# The sTDA matrix and its charge-transfer asymptote

## Conventions

The simplified Tamm–Dancoff approximation (sTDA) gives excitation energies $\omega$ as eigenvalues of a matrix $A$ built from orbital energies and atomic charges. Formulas are in atomic units, so two unit charges a distance $R$ apart interact with an energy of magnitude $1/R$. Numerical results are in eV and Å.

The ground state is a closed shell with real orthonormal orbitals $\phi_k$ and orbital energies $\varepsilon_k$, expanded in a finite basis. It comes from a global hybrid functional with a fraction $a_x$ of Fock exchange, $0<a_x\le 1$. The indices $i,j$ label occupied orbitals, $a,b$ virtual orbitals, $k,l,m,n$ any orbital, and $P,Q$ atoms. Two-electron integrals are written

$$(kl|mn)=\iint \frac{\phi_k(\mathbf r)\phi_l(\mathbf r)\,\phi_m(\mathbf r')\phi_n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

## Problem 1: the spin factor

In adiabatic time-dependent density-functional theory (TDDFT), the Tamm–Dancoff approximation drops the coupling between excitations and de-excitations. For spin-conserving excitations $i\to a$ of spin $\sigma$ and $j\to b$ of spin $\tau$, the matrix that remains is

$$A_{ia\sigma,jb\tau}=\delta_{\sigma\tau}\big[(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}-a_x(ij|ab)\big]+(ia|jb)+(ia|f_{\sigma\tau}|jb). \tag{1}$$

The last term is the matrix element of the semilocal exchange-correlation kernel between the products $\phi_i\phi_a$ and $\phi_j\phi_b$. For a closed shell, $f_{\uparrow\uparrow}=f_{\downarrow\downarrow}$ and $f_{\uparrow\downarrow}=f_{\downarrow\uparrow}$. Separate (1) into a singlet and a triplet matrix.

**Solution.** In the spin labels the matrix has the form

$$\begin{pmatrix}X&Y\\Y&X\end{pmatrix},$$

where $X$ is (1) for equal spins and $Y=(ia|jb)+(ia|f_{\uparrow\downarrow}|jb)$. The sum of the spin-up and spin-down excitations, divided by $\sqrt2$, is the singlet and has the matrix $X+Y$. Their difference, divided by $\sqrt2$, is the triplet component with zero spin projection and has the matrix $X-Y$. The integral $(ia|jb)$ occurs in both $X$ and $Y$, so it doubles in the sum and cancels in the difference:

$$A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+s\,(ia|jb)-a_x(ij|ab)+(ia|f_\pm|jb). \tag{2}$$

Here $s=2$ and $f_+=f_{\uparrow\uparrow}+f_{\uparrow\downarrow}$ apply to singlets, while $s=0$ and $f_-=f_{\uparrow\uparrow}-f_{\uparrow\downarrow}$ apply to triplets.

## Problem 2: from integrals to Löwdin charges

Let $\phi_k=\sum_\mu\chi_\mu C_{\mu k}$, with atom-centred functions $\chi_\mu$ of overlap matrix $S$. In the Löwdin basis $\chi'=\chi S^{-1/2}$ the coefficients are $C'=S^{1/2}C$. Adopt the monopole approximation in this basis:

$$(\mu\nu|\kappa\lambda)=\delta_{\mu\nu}\delta_{\kappa\lambda}\,\gamma_{PQ}\qquad(\mu\text{ on }P,\ \kappa\text{ on }Q),$$

with one interaction $\gamma_{PQ}$ for each pair of atoms.

(a) Express $(kl|mn)$ through atomic charges and find their sum rule.

(b) Evaluate the charges for the bonding and antibonding orbitals of two equivalent atoms, each with one p function, whose overlap is $u$ with $0\le u<1$.

**Solution.** (a) Expand all four orbitals in the Löwdin basis. The Kronecker deltas leave the products $C'_{\mu k}C'_{\mu l}$ and $C'_{\kappa m}C'_{\kappa n}$. Collecting them atom by atom defines the Löwdin charges, counted in electrons:

$$q^{kl}_P=\sum_{\mu\in P}C'_{\mu k}C'_{\mu l}. \tag{3}$$

The integral becomes

$$(kl|mn)=\sum_{P,Q}q^{kl}_P\,\gamma_{PQ}\,q^{mn}_Q . \tag{4}$$

Orthonormality gives $C'^{\mathsf T}C'=C^{\mathsf T}SC=1$, and therefore

$$\sum_P q^{kl}_P=\delta_{kl}. \tag{5}$$

An orbital density carries one electron, and a transition density between different orbitals carries no net charge.

(b) The normalised orbitals are

$$\pi=\frac{\chi_1+\chi_2}{\sqrt{2(1+u)}},\qquad \pi^*=\frac{\chi_1-\chi_2}{\sqrt{2(1-u)}} .$$

Their coefficient vectors are eigenvectors of $S$ with eigenvalues $1\pm u$. Multiplication by $S^{1/2}$ therefore gives $(1,\pm1)/\sqrt2$, and the overlap drops out of the charges:

$$q^{\pi\pi}=q^{\pi^*\pi^*}=\left(\tfrac12,\tfrac12\right),\qquad q^{\pi\pi^*}=\left(\tfrac12,-\tfrac12\right). \tag{6}$$

## Problem 3: two kernels and the sTDA matrix

Three replacements in (2) define sTDA. The term with $f_\pm$ is dropped. The integral $(ia|jb)$ takes the form (4) with a kernel $\gamma^K$. The whole product $a_x(ij|ab)$ takes the form (4) with a kernel $\gamma^J$. For atoms a distance $r$ apart,

$$\gamma^K(r)=\big(r^\alpha+\eta^{-\alpha}\big)^{-1/\alpha},\qquad \gamma^J(r)=\big(r^\beta+(a_x\eta)^{-\beta}\big)^{-1/\beta}. \tag{7}$$

Here $\eta>0$ is the mean of the two atomic hardnesses, each defined as the on-site repulsion of two electrons. The exponents $\alpha$ and $\beta$ are positive and are held fixed when $a_x$ is varied.

Write down the matrix, find the kernels at short and long range, and find the distance at which $\gamma^J$ reaches a fraction $c$ of $1/r$, with $0<c<1$.

**Solution.** The replacements give the **sTDA matrix**

$$A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+\sum_{P,Q}\Big[s\,q^{ia}_P\gamma^K_{PQ}q^{jb}_Q-q^{ij}_P\gamma^J_{PQ}q^{ab}_Q\Big]. \tag{8}$$

At $r=0$ the kernels are $\gamma^K=\eta$ and $\gamma^J=a_x\eta$. The on-site terms thus keep the weight $a_x$ that $(ij|ab)$ has in (2).

For long range, introduce the length $\ell=1/(a_x\eta)$ and the variable $z=(\ell/r)^\beta$, so that

$$r\,\gamma^J(r)=(1+z)^{-1/\beta}.$$

For $z>0$ this function is smaller than 1. It is also convex, so it lies above its tangent $1-z/\beta$ at $z=0$. Hence

$$0<\frac1r-\gamma^J(r)<\frac{\ell^\beta}{\beta\,r^{1+\beta}} . \tag{9}$$

It follows that $r\gamma^J\to1$ for any $a_x>0$. The same argument, with $\alpha$ and $1/\eta$ in place of $\beta$ and $\ell$, gives $r\gamma^K\to1$.

Solving $(1+z)^{-1/\beta}=c$ gives the distance

$$r_c=\frac{1}{a_x\eta}\,\big(c^{-\beta}-1\big)^{-1/\beta}. \tag{10}$$

The fraction $a_x$ sets where the Coulomb tail begins, since $r_c\propto1/a_x$, but it does not enter the coefficient of the tail. At fixed $r$, the limit $a_x\to0$ sends $\ell$ to infinity and $\gamma^J$ to zero. The limits $r\to\infty$ and $a_x\to0$ of $r\gamma^J$ therefore do not commute.

## Problem 4: the charge-transfer asymptote

Two neutral, rigid fragments, a donor and an acceptor, have their centres a distance $R$ apart. Take three premises:

- Products of basis functions on different fragments vanish.
- Each orbital is built from the functions of one fragment.
- Orbital coefficients and orbital energies do not depend on $R$.

Find the eigenvalues of (8) at large $R$ for excitations from a donor orbital $i$ to an acceptor orbital $a$.

**Solution.** By the first premise, $S$ and $S^{1/2}$ are block diagonal in the fragments. By the second, the Löwdin coefficients of each orbital then vanish on the other fragment. Equation (3) gives $q^{ia}_P=0$ on every atom, which removes the $\gamma^K$ term from the whole row $ia$. Since $s$ multiplies that term alone, singlet and triplet charge-transfer energies coincide.

The $\gamma^J$ term vanishes unless $j$ lies on the donor and $b$ on the acceptor. The donor-to-acceptor excitations thus form a block of their own, uncoupled from local excitations and from transfer in the opposite direction.

Within this block, $P$ runs over the donor and $Q$ over the acceptor. Their distance differs from $R$ by a bounded amount, so its inverse is $1/R+O(R^{-2})$. Together with (9),

$$\gamma^J_{PQ}=\frac1R+O\big(R^{-1-p}\big),\qquad p=\min(1,\beta).$$

The leading term is the same for all atom pairs, and the sum rule (5) applies to each factor:

$$\sum_{P,Q}q^{ij}_P\gamma^J_{PQ}q^{ab}_Q=\frac{\delta_{ij}\delta_{ab}}{R}+O\big(R^{-1-p}\big).$$

The block is a diagonal matrix plus a symmetric remainder. By Weyl's inequality the remainder shifts no eigenvalue by more than its spectral norm. For any $a_x>0$, therefore,

$$\omega_{\rm sTDA}=\varepsilon_a-\varepsilon_i-\frac1R+O\big(R^{-1-p}\big). \tag{11}$$

## Problem 5: hybrid TDDFT and TD-DFTB

Under the same premises, find the asymptote of the hybrid matrix (2) and that of time-dependent density-functional tight binding (TD-DFTB) without Fock exchange. In the Tamm–Dancoff form of the latter, the matrix is the diagonal of orbital energy differences plus a coupling $\sum_{P,Q}\tilde q^{ia}_Pw_{PQ}\tilde q^{jb}_Q$. Here $w$ is a spin-dependent kernel, and the Mulliken transition charges are

$$\tilde q^{ia}_P=\tfrac12\sum_{\mu\in P}\sum_\nu S_{\mu\nu}\big(C_{\mu i}C_{\nu a}+C_{\mu a}C_{\nu i}\big).$$

**Solution.** In (2) the product $\phi_i\phi_a$ vanishes everywhere, which removes $(ia|jb)$ and the semilocal kernel term. The multipole expansion gives $(ij|ab)=\delta_{ij}\delta_{ab}/R+O(R^{-2})$. This integral keeps its prefactor, so

$$\omega_{\rm hybrid}=\varepsilon_a-\varepsilon_i-\frac{a_x}{R}+O\big(R^{-2}\big).$$

In TD-DFTB, each term of $\tilde q^{ia}_P$ contains either a vanishing coefficient or an overlap between different fragments. The coupling is zero, and

$$\omega_{\text{TD-DFTB}}=\varepsilon_a-\varepsilon_i .$$

The transfer leaves a cation and an anion, whose leading interaction by Coulomb's law is $-1/R$. The coefficient of $-1/R$ is 1 in sTDA, $a_x$ in hybrid TDDFT and 0 in TD-DFTB. In all three, the limit at infinite separation is the orbital energy difference of the ground state that supplies the orbitals.

## Problem 6: a model of ethylene with tetrafluoroethylene

Represent ethylene (E) and tetrafluoroethylene (F) each by two carbon sites with one p function per site, an occupied $\pi$ orbital and an empty $\pi^*$ orbital. The hydrogen and fluorine atoms enter through the orbital energies alone. Stack the molecules face to face, with the four sites on a rectangle whose sides are the bond length $d$ and the separation $R$. All sites have the same hardness, and the premises of Problem 4 hold at every $R$ considered.

Construct (8) and find its eigenvalues.

**Solution.** Write $\Delta_{MN}=\varepsilon(\pi^*_N)-\varepsilon(\pi_M)$ for the excitation from molecule $M$ to molecule $N$, and $R'=\sqrt{R^2+d^2}$ for the diagonal of the rectangle. In the order EE, FF, EF, FE, the block structure of Problem 4 gives

$$A=\begin{pmatrix}\omega_E&V&0&0\\V&\omega_F&0&0\\0&0&\Delta_{EF}-B&0\\0&0&0&\Delta_{FE}-B\end{pmatrix}. \tag{12}$$

With the charges (6), each double sum has four terms of weight $\pm\tfrac14$. Within a molecule, two terms belong to distance 0 and two to distance $d$:

$$\omega_M=\Delta_{MM}+\frac s2\big[\gamma^K(0)-\gamma^K(d)\big]-\frac12\big[\gamma^J(0)+\gamma^J(d)\big].$$

Between the molecules, two terms belong to $R$ and two to $R'$:

$$V=\frac s2\big[\gamma^K(R)-\gamma^K(R')\big],\qquad B=\frac12\big[\gamma^J(R)+\gamma^J(R')\big].$$

The coupling $V$ has no $\gamma^J$ part, because the two occupied orbitals lie on different molecules. The charge-transfer energies are the last two diagonal entries of (12), and the local block has the eigenvalues

$$\omega_\pm=\frac{\omega_E+\omega_F}{2}\pm\sqrt{\frac{(\omega_E-\omega_F)^2}{4}+V^2}.$$

By (9), the electron–hole attraction $B$ is smaller than $1/R$, and $RB\to1$.

## Problem 7: the spectrum against separation

Use the following assumed parameters. All results below belong to this model, not to the real molecules.

| Assumed parameter | Value |
|---|---|
| Bond length $d$ | 1.3 Å |
| Hardness $\eta$ | 10 eV |
| Fock fraction $a_x$ | 0.5 |
| Exponents $\alpha$ and $\beta$ | 1.7 and 1.1 |
| $\pi$ and $\pi^*$ energies of E | −8 eV and 1 eV |
| $\pi$ and $\pi^*$ energies of F | −8.5 eV and 2 eV |

(a) Follow the lower charge-transfer state in the three methods, using the same orbital energies in each. For the hybrid, evaluate $(ii|aa)$ by (4) with $\gamma^K$, so that the attraction is $B_h=\tfrac12a_x[\gamma^K(R)+\gamma^K(R')]$.

(b) Identify the lowest sTDA singlet at 4 Å and at 6 Å.

**Solution.** (a) The orbital energy differences are $\Delta_{EF}$ = 10.00 eV and $\Delta_{FE}$ = 9.50 eV. Both states have the same attraction, so the lower one moves an electron from tetrafluoroethylene to ethylene. The table gives its energy in eV, followed by the dimensionless products $RB$ and $RB_h$.

| $R$ (Å) | sTDA | Hybrid | TD-DFTB | $\Delta_{FE}-1/R$ | $RB$ | $RB_h$ |
|---|---|---|---|---|---|---|
| 4 | 7.31 | 7.90 | 9.50 | 5.90 | 0.609 | 0.445 |
| 6 | 7.80 | 8.37 | 9.50 | 7.10 | 0.709 | 0.471 |
| 10 | 8.33 | 8.80 | 9.50 | 8.06 | 0.811 | 0.487 |
| 20 | 8.85 | 9.14 | 9.50 | 8.78 | 0.902 | 0.496 |
| 50 | 9.22 | 9.36 | 9.50 | 9.21 | 0.962 | 0.499 |

The product $RB$ tends to 1, as (11) requires, while $RB_h$ tends to $a_x$. In every row the sTDA energy lies above its asymptote $\Delta_{FE}-1/R$ and below the hybrid energy. The damping length is $\ell$ = 2.88 Å, and by (10) the kernel $\gamma^J$ reaches the fraction 0.9 of $1/r$ at 19.4 Å.

(b) The diagonal singlet energies are $\omega_E$ = 7.69 eV and $\omega_F$ = 9.19 eV. Each lies above its triplet by $\gamma^K(0)-\gamma^K(d)$ = 3.02 eV, whereas the charge-transfer states have no singlet–triplet splitting.

At 4 Å the singlet coupling is $V$ = 0.138 eV and the lower local singlet is at $\omega_-$ = 7.68 eV. The charge-transfer state at 7.31 eV is then the lowest singlet. At 6 Å it has risen to 7.80 eV, above $\omega_-$ = 7.69 eV, and the lowest singlet is local.

Solving $\Delta_{FE}-B=\omega_-$ between these separations gives $R$ = 5.48 Å. The two states cross there without mixing, because (12) has no element between them. At large separation the charge-transfer state of the model approaches 9.50 eV from below as $\Delta_{FE}-1/R$.

The figure compares the lower charge-transfer energy (F→E) in sTDA, hybrid TDDFT and TD-DFTB as a function of $R$, with $a_x$ = 0.5 and the other assumed parameters held fixed. The sTDA curve lies below the hybrid one, crosses the nearly flat local singlet $\omega_-$ at 5.48 Å and approaches $\Delta_{FE}-1/R$ from above. TD-DFTB has no attraction and stays at $\Delta_{FE}$ = 9.50 eV, below the line at $\Delta_{EF}$ = 10.00 eV that marks the large-$R$ limit of the opposite transfer.

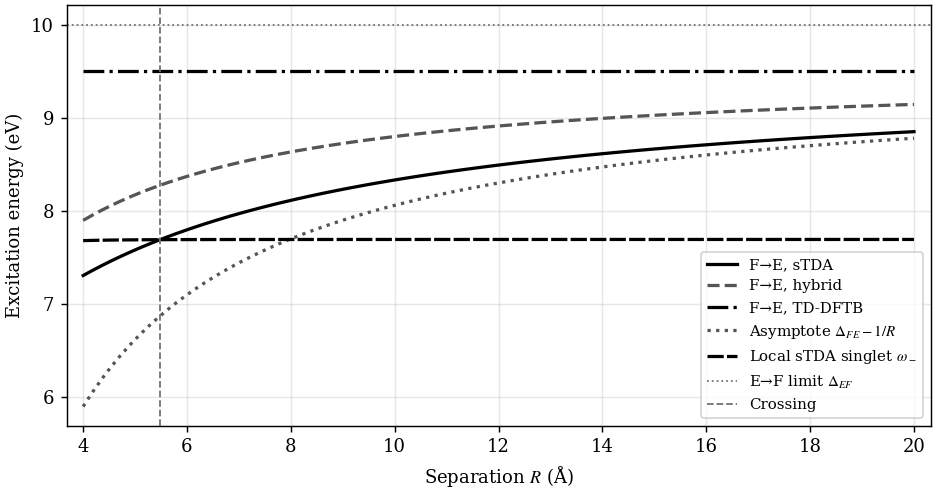

